# Oxide thickness fluctuation as extra diffusion time

## Statement

Arsenic diffuses from the outer surface of an oxide film into silicon. The film has diffusivity $D$, and its local thickness $x$ has a Gaussian distribution of mean $d$ and standard deviation $s$. With $\langle\cdot\rangle$ denoting the integral over this Gaussian,

$$\boxed{\left\langle e^{-x^2/(4Dt)}\right\rangle=\left(1+\frac{s^2}{2Dt}\right)^{-1/2}\exp\left[-\frac{d^2}{4Dt+2s^2}\right]}\tag{1}$$

In the exponent, $Dt$ is replaced by $Dt+s^2/2$. The same replacement holds for two complete quantities.

- The directly transmitted interface concentration, which is proportional to $(Dt)^{-1/2}e^{-x^2/(4Dt)}$, has the average that a flat film of thickness $d$ gives after the time $t+t_s$.
- The directly transmitted dose, which is proportional to $\mathrm{erfc}[x/(2\sqrt{Dt})]$, has the average that the same flat film gives after the time $t+t_s$.

The extra time is

$$t_s=\frac{s^2}{2D}.\tag{2}$$

"Directly transmitted" denotes the first term of the reflection series (6) and (7) below. The other terms are bounded in step 5.

## Premises and conventions

1. At $t=0$ a dose $Q$ of arsenic per unit area lies on the outer surface of the film. This surface is sealed, so no arsenic leaves through it.
2. In the film, Fick's law holds with a constant $D$. In the silicon, it holds with a constant $D_{\rm Si}$. The silicon is semi-infinite and initially free of arsenic, as is the interior of the film.
3. The interface is at rest. Flux is continuous across it, and the concentrations on its two sides have the constant ratio $k=C_{\rm Si}/C_{\rm ox}>0$.
4. The thickness varies smoothly along the wafer, in the sense that lateral fluxes are set to zero. Each area element then behaves as a flat film with its local thickness.
5. The fraction of the area with thickness between $x$ and $x+dx$ is proportional to $w(x)\,dx$ for $x>0$, where
$$w(x)=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac{(x-d)^2}{2s^2}\right],\qquad d>0.$$

The parameters $d$ and $s$ belong to the Gaussian on the whole line. Step 4 treats the restriction to positive thickness. The abbreviations are

$$\theta=Dt,\qquad \theta_s=\frac{s^2}{2},\qquad \kappa=k\sqrt{\frac{D_{\rm Si}}{D}},\qquad r=\frac{1-\kappa}{1+\kappa}.$$

Since $0<\kappa<\infty$, it follows that $|r|<1$.

## Proof

### Step 1. Flat film of thickness $x$

Let $z$ be the depth below the outer surface, $p$ the Laplace variable conjugate to $t$, and $q=\sqrt{p/D}$. For $0<z<x$ the transformed diffusion equation is $D\hat C''=p\,\hat C$, with the solution

$$\hat C(z)=a\cosh qz+b\sinh qz.$$

The dose enters as a flux pulse at $z=0$, so $-D\hat C'(0)=Q$ and $b=-Q/(Dq)$.

In the silicon the bounded solution decays as $e^{-(z-x)\sqrt{p/D_{\rm Si}}}$ and starts from $k\hat C(x)$. The flux into the silicon is therefore

$$\hat J=k\sqrt{D_{\rm Si}\,p}\;\hat C(x)=\kappa\sqrt{Dp}\;\hat C(x).\tag{3}$$

The flux arriving from the film is $-D\hat C'(x)=-\sqrt{Dp}\,(a\sinh qx+b\cosh qx)$. Equating the two gives

$$a=-b\,\frac{\cosh qx+\kappa\sinh qx}{\sinh qx+\kappa\cosh qx}.$$

Insertion into $\hat C(x)$ and use of $\cosh^2qx-\sinh^2qx=1$ yield

$$\hat C(x)=\frac{Q}{\sqrt{Dp}}\;\frac{1}{\sinh qx+\kappa\cosh qx}.\tag{4}$$

Written in exponentials, the denominator is $\tfrac12(1+\kappa)e^{qx}(1-re^{-2qx})$. For real $p>0$ the geometric series gives

$$\hat C(x)=\frac{2Q}{(1+\kappa)\sqrt{Dp}}\sum_{n=0}^{\infty}r^n e^{-(2n+1)qx}.\tag{5}$$

For $\alpha>0$, the function $e^{-\alpha^2/(4t)}/\sqrt{\pi t}$ has the transform $e^{-\alpha\sqrt p}/\sqrt p$. Set $\alpha=(2n+1)x/\sqrt D$. Because $\sum|r|^n$ converges, the sum and the transform may be interchanged, and the uniqueness of the Laplace transform gives the interface concentration on the oxide side:

$$C_i(x,t)=\frac{2Q}{(1+\kappa)\sqrt{\pi\theta}}\sum_{n=0}^{\infty}r^n\exp\left[-\frac{(2n+1)^2x^2}{4\theta}\right].\tag{6}$$

The dose $M$ that has entered the silicon is the time integral of the flux, so $\hat M=\hat J/p$. By (3) and (5), each term of $\hat M$ contains $e^{-\alpha\sqrt p}/p$, which is the transform of $\mathrm{erfc}[\alpha/(2\sqrt t)]$. Hence

$$M(x,t)=\frac{2\kappa Q}{1+\kappa}\sum_{n=0}^{\infty}r^n\,\mathrm{erfc}\left[\frac{(2n+1)x}{2\sqrt\theta}\right].\tag{7}$$

The terms with $n=0$ are the directly transmitted parts, $C_1$ and $M_1$. For $\kappa=1$ one has $r=0$, and they are the whole solution.

### Step 2. Average of the exponential

In the new symbols $w(x)=(4\pi\theta_s)^{-1/2}e^{-(x-d)^2/(4\theta_s)}$. The product $e^{-x^2/(4\theta)}w(x)$ contains the sum of two quadratic forms. Completing the square gives

$$\frac{x^2}{4\theta}+\frac{(x-d)^2}{4\theta_s}=\frac{(x-m)^2}{2\sigma^2}+\frac{d^2}{4(\theta+\theta_s)},\tag{8}$$

$$m=\frac{\theta\,d}{\theta+\theta_s},\qquad \sigma^2=\frac{2\theta\theta_s}{\theta+\theta_s}.$$

To verify (8), compare powers of $x$. The coefficient of $x^2$ is $(\theta+\theta_s)/(4\theta\theta_s)=1/(2\sigma^2)$ on both sides. The coefficient of $x$ is $-d/(2\theta_s)=-m/\sigma^2$. The constant left over is

$$\frac{d^2}{4\theta_s}-\frac{m^2}{2\sigma^2}=\frac{d^2}{4\theta_s}\left(1-\frac{\theta}{\theta+\theta_s}\right)=\frac{d^2}{4(\theta+\theta_s)}.$$

The remaining Gaussian integral over the whole line equals $\sigma\sqrt{2\pi}$. Therefore

$$\left\langle e^{-x^2/(4\theta)}\right\rangle=\frac{\sigma\sqrt{2\pi}}{\sqrt{4\pi\theta_s}}\,e^{-d^2/[4(\theta+\theta_s)]}=\sqrt{\frac{\theta}{\theta+\theta_s}}\;e^{-d^2/[4(\theta+\theta_s)]}.\tag{9}$$

Substituting $\theta=Dt$ and $\theta_s=s^2/2$ turns (9) into (1).

### Step 3. Concentration and dose

Multiply (9) by the prefactor of $C_1$. The factor $\sqrt\theta$ cancels:

$$\langle C_1\rangle=\frac{2Q}{(1+\kappa)\sqrt{\pi(\theta+\theta_s)}}\exp\left[-\frac{d^2}{4(\theta+\theta_s)}\right].\tag{10}$$

This is $C_1$ for a flat film of thickness $d$, with $\theta$ replaced by $\theta+\theta_s=D(t+t_s)$. The square-root factor in (1) is thus the change that the extra time makes in the prefactor $(Dt)^{-1/2}$.

For the dose, define $B(d)=\langle\mathrm{erfc}[x/(2\sqrt\theta)]\rangle$. Writing $x=d+s\xi$, with $\xi$ a standard normal variable, moves the dependence on $d$ into the integrand. Its derivative is bounded, so differentiation under the integral is allowed, and (9) gives

$$B'(d)=-\frac{1}{\sqrt{\pi\theta}}\left\langle e^{-x^2/(4\theta)}\right\rangle=-\frac{1}{\sqrt{\pi(\theta+\theta_s)}}\,e^{-d^2/[4(\theta+\theta_s)]}.$$

As $d\to\infty$, $B(d)\to0$ by dominated convergence. Integration from $d$ to infinity gives

$$B(d)=\mathrm{erfc}\left[\frac{d}{2\sqrt{\theta+\theta_s}}\right],\qquad \langle M_1\rangle=\frac{2\kappa Q}{1+\kappa}\,B(d).\tag{11}$$

This is again the flat-film expression at the time $t+t_s$.

### Step 4. Restriction to positive thickness

Let $\Phi(u)=\tfrac12\mathrm{erfc}(-u/\sqrt2)$ be the normal distribution function, and let $\langle\cdot\rangle_+$ be the average over $x>0$, normalised by $\Phi(d/s)$. By (8), the weighted integrand is a Gaussian with centre $m$ and deviation $\sigma$. Its part on $x>0$ is the fraction $\Phi(u)$, where

$$u=\frac m\sigma=\frac ds\sqrt{\frac{\theta}{\theta+\theta_s}},\qquad \langle C_1\rangle_+=\langle C_1\rangle\,\frac{\Phi(u)}{\Phi(d/s)}.\tag{12}$$

Because $0<u<d/s$ and $\Phi(d/s)>\tfrac12$, the restriction lowers the averaged concentration by a fraction smaller than $2\,[1-\Phi(u)]=\mathrm{erfc}(u/\sqrt2)$.

For the dose, let $P=\Phi(-d/s)$ be the weight of the Gaussian at negative $x$. There the complementary error function lies between 1 and 2, so the part of $B$ that comes from negative $x$ lies between $P$ and $2P$. Subtracting this part and dividing by $1-P$ lowers the averaged dose by a fraction of at most $2P/[B(1-P)]$.

### Step 5. Reflected terms

For $n\ge1$ the factor $(2n+1)^2$ is at least 9. The reflected terms in (6), taken together, are therefore at most

$$K\,e^{-9x^2/(4\theta)},\qquad K=\sum_{n\ge1}|r|^n=\frac{|r|}{1-|r|}=\frac{|1-\kappa|}{2\min(1,\kappa)},$$

in units of the common prefactor. Replacing $\theta$ by $\theta/9$ in (9) gives

$$A_3=\left\langle e^{-9x^2/(4\theta)}\right\rangle=\sqrt{\frac{\theta}{\theta+9\theta_s}}\exp\left[-\frac{9d^2}{4(\theta+9\theta_s)}\right].\tag{13}$$

With $A_1$ denoting the average (9), the reflected part of the concentration, relative to the direct part and averaged over positive thickness, is at most $KA_3/[A_1\Phi(u)]$.

The same replacement in (11) gives $B_3=\mathrm{erfc}[3d/(2\sqrt{\theta+9\theta_s})]$. If $B>2P$, the corresponding bound for the dose is $KB_3/(B-2P)$. In a flat film the two bounds are $Ke^{-8d^2/(4\theta)}$ and $K\,\mathrm{erfc}[3d/(2\sqrt\theta)]/\mathrm{erfc}[d/(2\sqrt\theta)]$.

Equation (13) also shows that the first reflection carries the shift $9\theta_s$ in place of $\theta_s$. The single extra time $t_s$ therefore belongs to the direct term. This completes the proof. $\blacksquare$

## Consequences

**Gain over the flat film.** Dividing (9) by $e^{-d^2/(4\theta)}$ gives the factor by which the fluctuation changes the direct interface concentration at equal $t$ and $d$:

$$g=\sqrt{\frac{\theta}{\theta+\theta_s}}\;\exp\left[\frac{d^2\,\theta_s}{4\theta(\theta+\theta_s)}\right].\tag{14}$$

**Sign of the effect.** The logarithmic derivative of $\theta^{-1/2}e^{-d^2/(4\theta)}$ with respect to $\theta$ is $(d^2/2-\theta)/(2\theta^2)$. The fluctuation therefore raises the averaged concentration if $\theta+\theta_s\le d^2/2$, and lowers it if $\theta\ge d^2/2$. The direct dose (11) increases with $\theta_s$ for every $d>0$, because its argument decreases.

**Where the arsenic passes.** By (8), the transmitted concentration is distributed over local thickness as a Gaussian centred at $m$. This centre lies below the mean thickness by

$$d-m=\frac{\theta_s\,d}{\theta+\theta_s}.$$

**Successive anneals.** For two steps of durations $t_1$ and $t_2$ with the same film and the same constants, $\theta=D(t_1+t_2)$. The equivalent flat-film time is $t_1+t_2+t_s$. The extra time is counted once, because the same thickness distribution governs both steps.

## Numerical illustration

A screen oxide has a mean thickness of 10 nm and a deviation of 0.5 nm. The anneal lasts 1000 s. The arsenic diffusivity in the oxide is an assumed model value of 10⁻¹⁷ cm²/s. The interface parameter $\kappa$ is assumed to lie between 0.01 and 100. The results are those of this model.

The diffusion measure is $\theta=Dt=$ 1 nm², and the fluctuation adds $\theta_s=s^2/2=$ 0.125 nm². By (2), the extra time is

$t_s=$ 125 s.

| Quantity | Flat film | Fluctuating film |
|---|---:|---:|
| Diffusion measure in the exponent (nm²) | 1 | 1.12 |
| Magnitude of the exponent | 25 | 22.2 |
| Exponential factor, or its average (1) | 1.39 × 10⁻¹¹ | 2.11 × 10⁻¹⁰ |
| Direct dose in units of $2\kappa Q/(1+\kappa)$ | 1.54 × 10⁻¹² | 2.62 × 10⁻¹¹ |

The averaged interface concentration exceeds that of the flat film by the factor $g=$ 15.2, and the averaged dose in the silicon by the factor 17.0. The transmitted concentration is centred at a local thickness of $m=$ 8.89 nm, which is 2.22 standard deviations below the mean.

Over the assumed range of $\kappa$, each of the bounds from steps 4 and 5, for concentration and dose and for the flat and the fluctuating film, is at most 1.7 × 10⁻³⁵ as a fraction of the direct part. To the printed figures, the two gain factors therefore hold for positive thickness and with all reflections included. By (10) and (11), the averages of the directly transmitted interface concentration and dose after 1000 s equal the values for a flat film of thickness 10 nm after 1125 s in this model.

How does the extra time change the growth of the dose during the anneal? The figure shows the directly transmitted dose against anneal time for a flat film and for deviations of 0.5 nm and 1 nm, with the mean thickness fixed at 10 nm and the diffusivity at 10⁻¹⁷ cm²/s. The fluctuating films follow the flat-film curve shifted to earlier times by 125 s and 500 s, and the resulting gain in dose is largest for short anneals, where the curve is steepest.

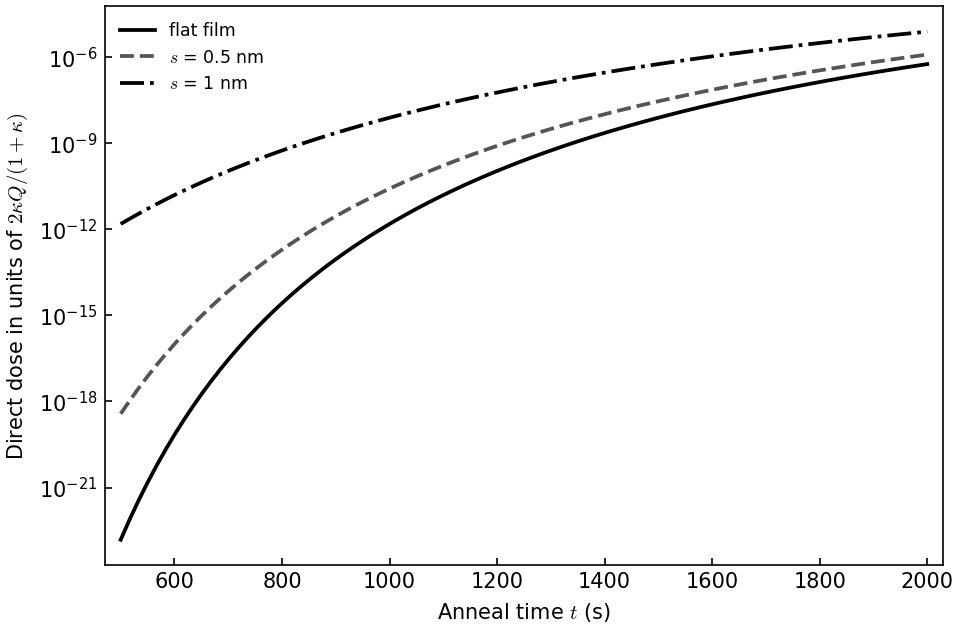

